I want the spin-orbit constant ζ and the axial field parameter D of a model Ce³⁺ ion: one f electron, L = 3, S = 1/2. With ħ = 1 and energies in cm⁻¹, I assume

H = ζ L·S + D(Lz² − 4), ζ > 0.

H conserves M = Lz + Sz and has two doublets with M = ±5/2. My data, made for this exercise, are their separation Δ = 2385 ± 5 cm⁻¹ and the factor g = 4.246 ± 0.002 of the lower one, which a Zeeman term μB B(Lz + 2Sz) splits by g μB B to first order. The errors are independent standard deviations.

Coupling coefficients

I take three spinors (xₐ, yₐ), with Bargmann weight exp(−|w|²)/π for each complex variable w. The monomials x^(j+m) y^(j−m)/√((j+m)!(j−m)!) are orthonormal and represent |j m⟩, with raising operator x∂/∂y. The determinants d₁ = x₂y₃ − x₃y₂ (cyclic) are SU(2) invariant, hence so is

P = d₁^k₁ d₂^k₂ d₃^k₃, k₁ = j₂ + j₃ − j₁ (cyclic).

The kₐ are non-negative integers with sum J = j₁ + j₂ + j₃, and P has degree 2jₐ in spinor a.

For the norm I use exp(t·d) = exp(x·(y×t)), with t a real three-vector, |t| < 1. Integrating its squared modulus over x gives exp(|y×t|²). This quadratic form in y has eigenvalues t², t², 0, so the y integral gives

(1 − t²)⁻² = Σₖ (J+1)! Πₐ tₐ^(2kₐ)/kₐ!.

Polynomials P with different k are orthogonal, so this also equals Σₖ ‖P‖² Πₐ tₐ^(2kₐ)/(kₐ!)². Therefore

‖P‖² = (J+1)! k₁! k₂! k₃!.

The invariant of three spins is unique up to a factor, so the coefficients of P/‖P‖ on the orthonormal monomials are the 3j symbols, whose phase I fix by this choice. I expand binomially, taking the negative terms of d₁, d₂, d₃ respectively p, q, z times. Matching powers requires m₁ + m₂ + m₃ = 0, p = j₃ − j₁ − m₂ + z and q = j₃ − j₂ + m₁ + z. With the sign (−1)^(p+q+z) I obtain Racah's sum,

(j₁ j₂ j₃; m₁ m₂ m₃) = (−1)^(j₁−j₂−m₃) N Σ (−1)^z/[z!(k₃−z)! p!(k₁−p)! q!(k₂−q)!],

N² = k₁! k₂! k₃! Πₐ (jₐ+mₐ)!(jₐ−mₐ)!/(J+1)!,

with N > 0 and z running over the integers that leave no factorial argument negative.

The M = 5/2 block

For spins (3, 1/2, 5/2), P = d₂⁵d₃. At m₃ = −5/2 the symbols are 1/√42 for m₁ = 2 and −1/√7 for m₁ = 3. The Clebsch–Gordan factor (−1)^(j₁−j₂−m₃)√(2j₃+1) = −√6 turns them into the j = 5/2 state v = (−1, √6)/√7 in the basis |2,↑⟩, |3,↓⟩.

L·S equals −2 for j = 5/2 and 3/2 for j = 7/2, so here L·S = 3/2 − (7/2)vvᵀ and

H₁₁ = ζ, H₂₂ = −3ζ/2 + 5D, H₁₂ = √6 ζ/2.

The lower eigenvector is (−sin θ, cos θ), where

Δ cos 2θ = 5ζ/2 − 5D, Δ sin 2θ = √6 ζ.

Thus g = 2(3 sin²θ + 2 cos²θ) = 5 − cos 2θ.

Inversion and errors

With c = 5 − g, the solution for ζ > 0 and |c| < 1 is

ζ = Δ√((1 − c²)/6), D = ζ/2 − cΔ/5.

To first order in the data errors,

δζ = ζ δΔ/Δ + u δg, δD = D δΔ/Δ + r δg,

where u = ζc/(1 − c²) = 1120 cm⁻¹ and r = u/2 + Δ/5 = 1040 cm⁻¹. Writing ε = σ(Δ)/Δ and averaging products, I get

σ(ζ)² = ζ²ε² + u²σ(g)²,
σ(D)² = D²ε² + r²σ(g)²,
cov(ζ, D) = ζDε² + urσ(g)².

The model's parameters are

ζ = 639.6 ± 2.6 cm⁻¹, D = -39.9 ± 2.1 cm⁻¹,

with correlation coefficient 0.84. The error of g supplies the larger part of both variances. Setting D = 0 would give ζ = 2Δ/7 = 681 cm⁻¹, but would require g = 30/7, which lies 20 standard deviations above my reading.

The plot below shows ζ and D as functions of g, with Δ held at 2385 cm⁻¹. At my reading, g = 4.246, the curves rise with the similar slopes u and r, so an error in g moves both parameters the same way, which makes their correlation positive. The curve for D crosses zero at g = 30/7, and my reading lies on its negative side.

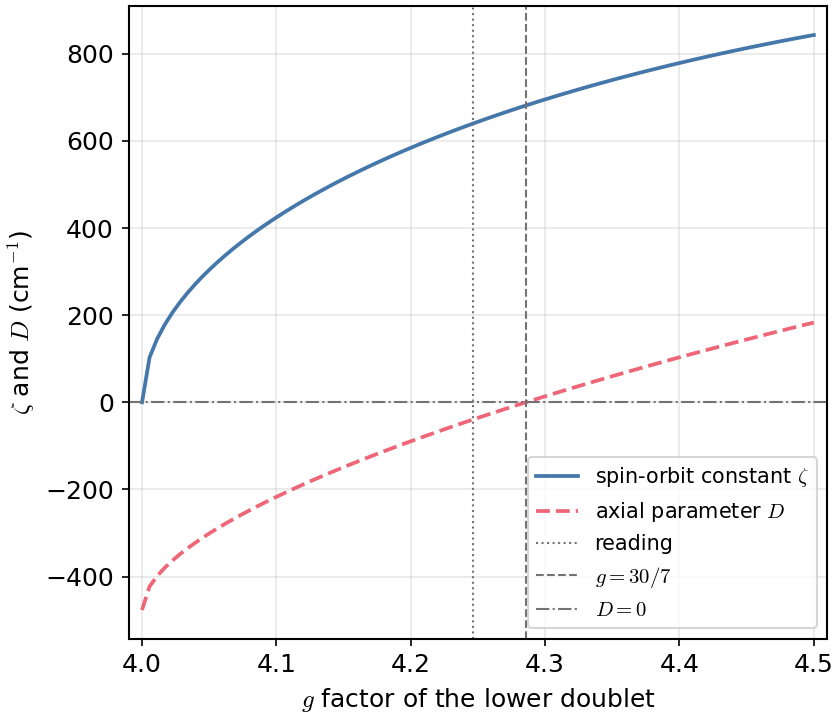

